# Optimum bit split of a two-step single-slope converter

## 1. The model converter

A column converter of an image sensor turns a held voltage $V$, with $0\le V<V_{FS}$, into an $N$-bit code. We measure voltages in units of the least significant bit, $1\ \mathrm{LSB}=V_{FS}/2^N$, where $V_{FS}$ is the full scale. The input is then a real number $x$ with $0\le x<2^N$, and the correct code is $\lfloor x\rfloor$, the largest integer not above $x$. The model rests on four premises.

1. A ramp is a rising staircase that presents one level per clock period. A ramp of $K$ levels, indexed from 0 to $K-1$, costs $K$ clocks.
2. Each column has a comparator and a register. The register keeps the index of the highest level that does not exceed the comparator's input. It keeps 0 if every level exceeds that input.
3. The ramps are shared by all columns and run through all their levels, whatever the inputs are.
4. The levels are evenly spaced, free of noise and stored without loss. All ramps use the same clock, and no time passes between one ramp and the next.

A **single-slope** converter uses one ramp with the levels $0,1,\dots,2^N-1$. Its register ends at $\lfloor x\rfloor$, and the conversion takes $2^N$ clocks.

A **two-step** converter splits the word into $a$ coarse bits and $b=N-a$ fine bits, with $1\le a\le N-1$. The coarse ramp has the $2^a$ levels $0,S,2S,\dots$, spaced by the coarse step $S=2^b$, and gives the index $C=\lfloor x/S\rfloor$. Each column stores its own level $CS$ and adds the shared fine ramp $0,1,\dots,S-1$ to it. The fine comparison gives the index $F=\lfloor x-CS\rfloor$, and the output code is $D=CS+F$. Since $CS$ is an integer, $D=\lfloor x\rfloor$.

> **Predict.** The pairs $(C,F)$ must distinguish $2^N$ codes. How many clocks do the two ramps take together?

The numbers of outcomes of the two ramps multiply. Their durations add, because they run one after the other. The clock count $T$ is therefore

$$T=2^a+2^{N-a},\qquad\text{with}\qquad 2^a\cdot2^{N-a}=2^N. \tag{1}$$

Choosing the split means minimising a sum of two lengths whose product is fixed.

## 2. The smallest case: sixteen codes

> **Predict.** What is the smallest $N$ for which the choice of $a$ changes the clock count?

For $N=2$ there is one split, which takes $2+2$ clocks. For $N=3$ there are two, which take $2+4$ and $4+2$ clocks and so tie. For $N=4$ the three splits take $2+8$, $4+4$ and $8+2$ clocks. The four-bit converter is thus the smallest in which the split matters, and we take it as our small model.

Write $u=2^a$ for the length of the coarse ramp, so that $u$ is 2, 4 or 8. Completing the square in (1) gives

$$T=u+\frac{16}{u}=8+\frac{(u-4)^2}{u}. \tag{2}$$

The last term is positive unless $u=4$. The optimum is $a=2$, with 8 clocks, half the count of the single ramp. Either neighbouring split takes 10 clocks: starting from equal lengths, halving one ramp saves 2 clocks, while doubling the other costs 4.

Follow one conversion at the optimum, with the input $x$ = 7.5. The coarse levels are 0, 4, 8 and 12, so $C$ = 1 and the column stores the level 4. The fine ramp then presents 4, 5, 6 and 7. It gives $F$ = 3, and the output is the correct code, $D$ = 7.

## 3. A wrong coarse decision

We now give the model one imperfection. During the coarse ramp the comparator sees $x+e$, and during the fine ramp it sees $x$. The coarse error $e$ is measured in LSB, is constant during a conversion and may differ from column to column. A register cannot leave its range of indexes, so we define

$$\operatorname{clip}(y,K)=\min\bigl(\max(y,0),K\bigr).$$

By premise 2 the coarse index becomes

$$C=\operatorname{clip}\left(\left\lfloor\frac{x+e}{S}\right\rfloor,\;2^a-1\right). \tag{3}$$

> **Predict.** Assume $e$ = 1 LSB in the small model and convert $x$ = 7.5 again, with $a=2$. Can the fine ramp repair the coarse decision?

The coarse comparator sees 8.5, so $C$ = 2 and the stored level is 8. The fine ramp presents 8, 9, 10 and 11. All four levels exceed the input, the fine register stays at 0, and the output is $D$ = 8. This is one code too high, because the level that would give the correct code is not on the fine ramp.

The same happens below each of the three coarse boundaries. Inputs in the intervals $[3,4)$, $[7,8)$ and $[11,12)$ receive the codes 4, 8 and 12, and the codes 3, 7 and 11 are missing from this column's output. A column with $e=0$ converts the same inputs correctly. If each column keeps its error from frame to frame, a uniform input in one of these intervals produces a fixed pattern of columns.

## 4. Redundant fine bits

> **Predict.** To reach the missing level, should the fine ramp have smaller steps or a wider span? On which side of the coarse interval should it change?

Smaller steps within the same span would still lie at or above 8, so the span has to grow. A positive error can leave the input below the stored level, and a negative error can leave it above the coarse interval. We therefore extend the ramp equally on both sides.

By **$r$ redundant fine bits** we mean that the fine ramp keeps its step of 1 LSB and has $2^r$ times as many levels, with $r$ a whole number. Its length $L$ and its margin $m$ on each side are

$$L=2^{b+r}=S+2m,\qquad m=(2^r-1)\,2^{b-1}. \tag{4}$$

The margin is a whole number because $b\ge1$. The fine levels are $CS-m+j$, with $j=0,\dots,L-1$, and we assume that the ramp can supply those that lie outside the input range. The fine index and the output are

$$F=\operatorname{clip}\bigl(\lfloor x-CS+m\rfloor,\;L-1\bigr),\qquad D=CS-m+F. \tag{5}$$

In our example, $r=1$ gives $L=8$ and $m=2$. The coarse index is still 2, but the fine ramp now runs from 6 to 13. It gives $F$ = 1, and (5) returns the correct code, $D$ = 7.

> **Predict.** How large may $|e|$ be if every input is to be converted correctly?

Call $\rho=x-CS$ the residue. If the fine index is not clipped, the integer $CS-m$ cancels in (5) and $D=\lfloor x\rfloor$, whatever the value of $C$. If it is clipped, $D$ differs from $\lfloor x\rfloor$. The necessary and sufficient condition for a correct code is therefore

$$-m\le\rho<S+m. \tag{6}$$

Equation (3) leaves three cases for the residue.

- If the coarse index is not clipped, then $CS\le x+e<CS+S$, so $-e\le\rho<S-e$.
- If it is clipped at the bottom, then $x+e<0$ and $C=0$, so $0\le\rho<-e$.
- If it is clipped at the top, then $x+e\ge2^N$ and $CS=2^N-S$, so $S-e\le\rho<S$.

In each case $|e|\le m$ implies (6). **A coarse error no larger than the margin leaves no trace in the output.**

For $m<|e|\le S$ the same cases locate the failures. There is one band of them at each coarse boundary $kS$, with $k=1,\dots,2^a-1$. For positive $e$ the band is $kS-e\le x<kS-m$, and its inputs all receive the code $kS-m$. For negative $e$ it is $kS+m\le x<kS+|e|$. Each band has the width $|e|-m$, so the miscoded fraction of the input range is

$$p=\frac{(2^a-1)(|e|-m)}{2^N},\qquad m<|e|\le S. \tag{7}$$

For the converter of Section 3 this gives $p=3/16$, in agreement with the three intervals found there.

## 5. The optimum moves

With the longer fine ramp, the clock count is

$$T(a)=2^a+2^{N+r-a}. \tag{8}$$

> **Predict.** Redundancy lengthens the fine ramp and leaves the coarse ramp as it is. In the small model, which split is fastest for $r=1$, and which for $r=2$?

For $N=4$, equations (4) and (8) give the following clock counts and margins. The margin for $r=0$ is zero.

| $a$ | $T$, $r=0$ | $T$, $r=1$ | $T$, $r=2$ | $m$, $r=1$ | $m$, $r=2$ |
|---|---|---|---|---|---|
| 1 | 10 | 18 | 34 | 4 | 12 |
| 2 | 8 | 12 | 20 | 2 | 6 |
| 3 | 10 | 12 | 16 | 1 | 3 |

One redundant bit makes $a=2$ and $a=3$ tie. Two redundant bits make $a=3$ the fastest split. To see why, complete the square as in (2):

$$T=u+\frac{2^{4+r}}{u}=2u_*+\frac{(u-u_*)^2}{u},\qquad u_*=2^{2+r/2}. \tag{9}$$

The product of the two ramp lengths is now $u_*^2$, and the sum is smallest when both equal $u_*$. For $r=2$ this length is 8, which is an allowed value of $u$, and the bound $2u_*$ = 16 is reached. For $r=1$ it is $4\sqrt2$, which lies between the allowed values 4 and 8. The bound $8\sqrt2$ = 11.3 is then not reached, and the best choices are $4+8$ and $8+4$ clocks.

The small model thus shows a shift of half a bit of coarse resolution per redundant bit. It also shows a tie when the shifted optimum falls midway between two integers.

## 6. The general statement

> **Predict.** Equation (8) contains $N$ and $r$ through their sum. Where is the minimum for general $N$ and $r$, and what decides whether there is a tie?

Put $M=N+r$ and take the factor $2^{M/2}$ out of both terms of (8):

$$T(a)=2^{M/2}\left(2^{a-M/2}+2^{M/2-a}\right)=2^{M/2+1}\cosh\left[\left(a-\frac M2\right)\ln2\right]. \tag{10}$$

The hyperbolic cosine is even, equals 1 at zero and increases with the magnitude of its argument. For real $a$ the minimum is therefore $2^{M/2+1}$, at $a=M/2$. For integer $a$ the best split is the allowed one nearest to $M/2$.

If $M$ is even, $M/2$ is itself an integer. If $M$ is odd, the two integers $(M\pm1)/2$ are equally near, and one ramp is twice as long as the other. These splits lie in the allowed range $1\le a\le N-1$ when $0\le r\le N-2$. Under this condition and the four premises, with $r$ held fixed,

$$\begin{aligned}
N+r\ \text{even:}&\quad a_{\rm opt}=\frac{N+r}{2}, & T_{\min}&=2^{(N+r)/2+1},\\
N+r\ \text{odd:}&\quad a_{\rm opt}=\frac{N+r\pm1}{2}, & T_{\min}&=3\cdot2^{(N+r-1)/2}.
\end{aligned} \tag{11}$$

Without redundancy and for even $N$, this is $a=N/2$ with $2^{N/2+1}$ clocks. For odd $N+r$, the integer minimum exceeds the real one by the factor $3/(2\sqrt2)$ = 1.06. For $r>N-2$, the point $M/2$ lies above the allowed range and the best split is $a=N-1$. A fixed number of extra clocks, independent of $a$, would add to every count alike and leave the best split unchanged.

Setting $N=4$ in (11) reproduces the minima of the small model:

| $r$ | $N+r$ | $a_{\rm opt}$ from (11) | $T_{\min}$ from (11) | Smallest count in Section 5 |
|---|---|---|---|---|
| 0 | 4 | 2 | 8 | 8, at $a=2$ |
| 1 | 5 | 2 or 3 | 12 | 12, at $a=2$ and 3 |
| 2 | 6 | 3 | 16 | 16, at $a=3$ |

> **Predict.** With $r=2$ the small model takes as many clocks as a single ramp. How much redundancy can an $N$-bit converter carry and still be faster than the single ramp?

Define the speed gain as $G=2^N/T_{\min}$. By (11) it is $2^{(N-r)/2-1}$ for even $N+r$ and $2^{(N-r+1)/2}/3$ for odd $N+r$. It exceeds 1 for $r\le N-3$ and equals 1 at $r=N-2$. The four-bit converter with two redundant bits is this break-even case.

## 7. Ten bits at 200 MHz

Take $N$ = 10 and a clock frequency of 200 MHz, so that one clock lasts 5 ns. A single ramp takes 1024 clocks, or 5120 ns.

> **Predict.** Can you obtain the ten-bit clock counts near the optimum from the four-bit table, without evaluating (8) again?

Adding one coarse bit and one fine bit doubles both ramps. Writing the word length as a subscript, at fixed $r$ we have

$$T_{N+2}(a+1)=2\,T_N(a),\qquad\text{so}\qquad T_{10}(a+3)=8\,T_4(a). \tag{12}$$

The rows $a=4,5,6$ below are therefore eight times the rows $a=1,2,3$ of the small model. By (4) the margins scale by the same factor.

| $a$ | $T$, $r=0$ | $T$, $r=1$ | $T$, $r=2$ |
|---|---|---|---|
| 3 | 136 | 264 | 520 |
| 4 | 80 | 144 | 272 |
| 5 | 64 | 96 | 160 |
| 6 | 80 | 96 | 128 |
| 7 | 136 | 144 | 160 |

The smallest entries in each column are those given by (11):

| $r$ | $a_{\rm opt}$ | Clocks | Time (ns) | Gain $G$ | Margin (LSB) |
|---|---|---|---|---|---|
| 0 | 5 | 64 | 320 | 16.0 | 0 |
| 1 | 5 | 96 | 480 | 10.7 | 16 |
| 1 | 6 | 96 | 480 | 10.7 | 8 |
| 2 | 6 | 128 | 640 | 8.0 | 24 |

The two splits that tie for $r=1$ differ in margin. The one with fewer coarse bits has twice the coarse step, and so twice the margin for the same conversion time.

For $r=2$, keeping the split $a=5$ would take 800 ns instead of 640 ns. By (10) the ratio is $\cosh(\ln2)=5/4$, the same as between $a=2$ and $a=3$ in the small model.

Compared with the converter without redundancy, those with $r=1$ and $r=2$ have their minima higher and further to the right, as the plot of (8) for $N$ = 10 and real $a$ shows. On the logarithmic axis the three curves have the same shape, and each redundant bit moves the minimum by half a coarse bit and raises it by the factor $\sqrt2$. The points mark the best integer splits: they lie at the minima for $r=0$ and $r=2$, with 64 and 128 clocks, and on either side of the minimum for $r=1$, where $a=5$ and $a=6$ tie at 96 clocks.

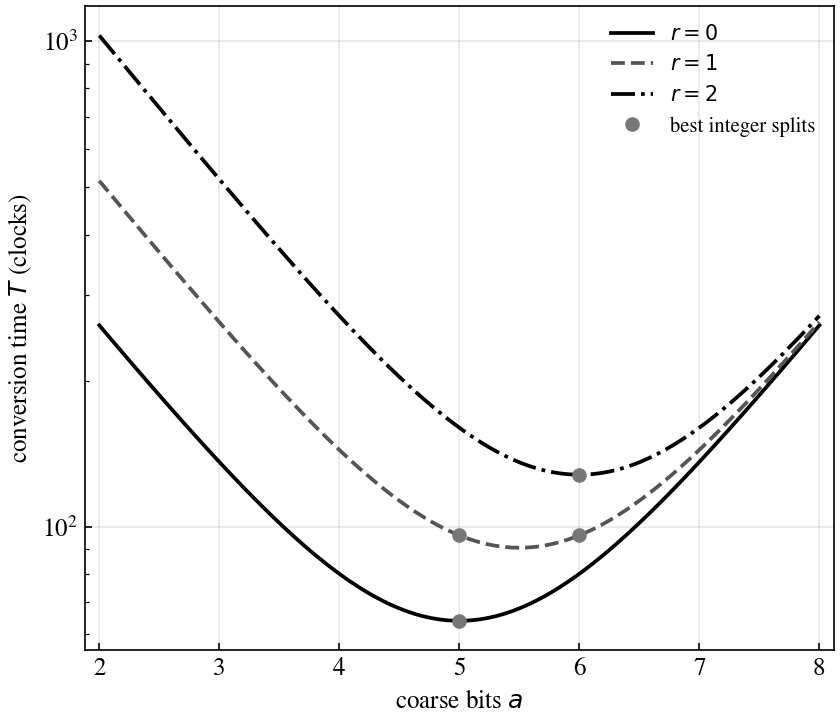

> **Predict.** Assume that one column has a coarse error of 3 LSB. Which of the four converters in the last table give it the correct code for every input?

The three with redundancy do, because each margin exceeds the error. For $r=0$ and $a=5$, equation (7) shows that this model column miscodes 9.08 percent of the input range, with errors of up to 3 codes. One redundant bit removes these errors at a cost of 160 ns per conversion.

## 8. What is held fixed

Equation (11) compares splits at equal $r$. By (4), this means an equal ratio of margin to coarse step, $m/S=(2^r-1)/2$. The margin in LSB halves with each added coarse bit.

> **Predict.** Suppose instead that the margin is prescribed in LSB, and that the fine ramp may have any whole number of levels. Does the optimum still move away from $N/2$?

The proof that $|e|\le m$ gives correct codes used $L=S+2m$ with a whole number $m$, and did not need $L$ to be a power of two. With $m$ prescribed, the clock count is

$$T(a)=2^a+2^{N-a}+2m. \tag{13}$$

The margin now adds a constant, so for even $N$ the optimum stays at $a=N/2$. For ten bits, a margin of 3 LSB covers the assumed error with 70 clocks, or 350 ns. The margin of 24 LSB, which the converter with $r=2$ and $a=6$ provides in 128 clocks, takes 112 clocks at $a=5$.

> **Predict.** Now suppose that the coarse register latches one clock late, while the fine register latches on time. What is the least $r$ that corrects this, and which ten-bit split is then fastest?

A late latch stores the next coarse index, up to clipping, which is (3) with $e=S$. This error is proportional to the coarse step, so it calls for a fixed ratio $m/S$. For $r=0$ and $r=1$ the margins are $0$ and $S/2$, and (7) gives a nonzero miscoded fraction at every split. For $r=2$ the margin is $3S/2$, which covers the error at every split. The least redundancy is therefore $r=2$, and (11) gives six coarse bits and a fine ramp of 64 levels, for a conversion time of 640 ns.